# How firmly is a large grain's relative size held?

In a coarsening polycrystal, a grain of radius $R$ has relative size $u=R/\langle R\rangle$. The curves come from a two-dimensional mean-field model. Each has a fixed $\Gamma$, the boundary mobility times boundary energy, divided by the growth rate of $\langle R\rangle^2$. Find the right-hand light-blue dot in panel (a): how strongly does a grain return to that size after a small disturbance?

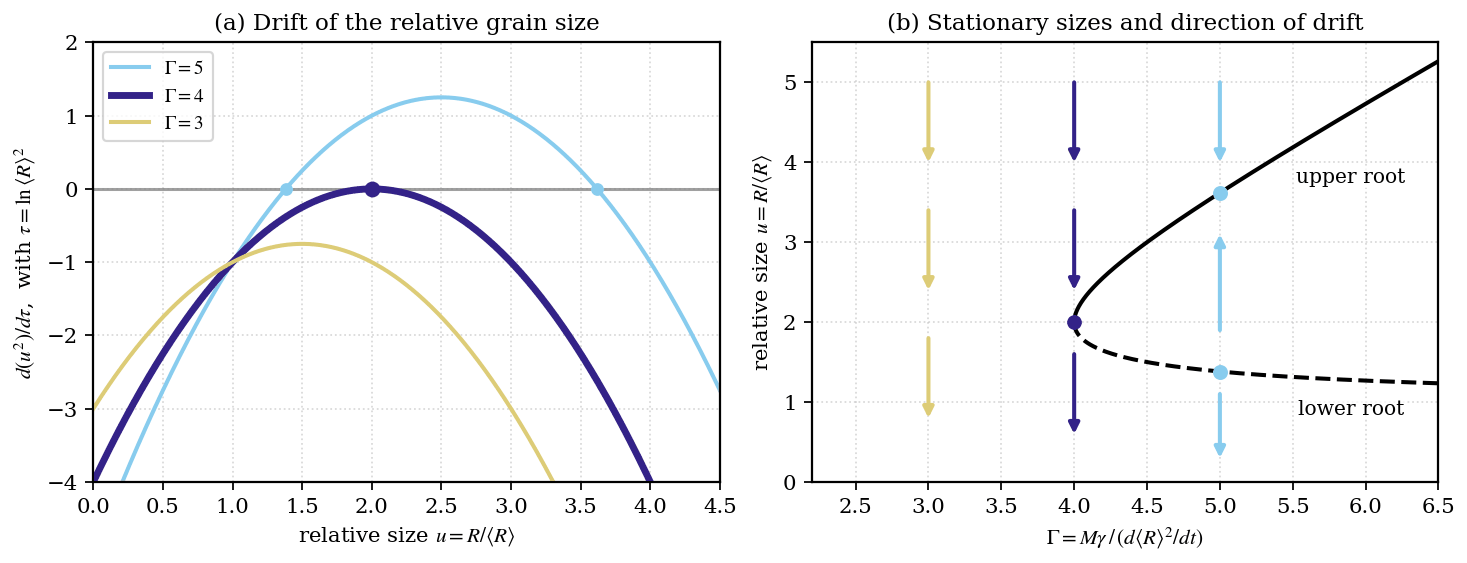

Read the light-blue curve on either side of the dot: the drift of $u^2$ is $+1.0\pm0.1$ at $u=3$ and $-1.0\pm0.1$ at $u=4$. Between these points $u^2$ rises from 9 to 16, so a deviation in $u^2$ decays at a rate of about

$$\frac{2.0\pm0.2}{16-9}=0.29\pm0.03$$

per unit of $\tau=\ln\langle R\rangle^2$. It falls to $1/e$ after $\tau\approx3.5$, while the mean radius grows by

$$e^{3.5/2}\approx6,$$

or 5 to 7 within the reading error. Treating the curve as straight adds an error of similar size.

The size is stable, but weakly. A grain above it still grows, and gains area faster than a smaller one. But that gain rises only linearly with $u$, while keeping pace with the mean demands a gain proportional to $u^2$. So the grain slips back.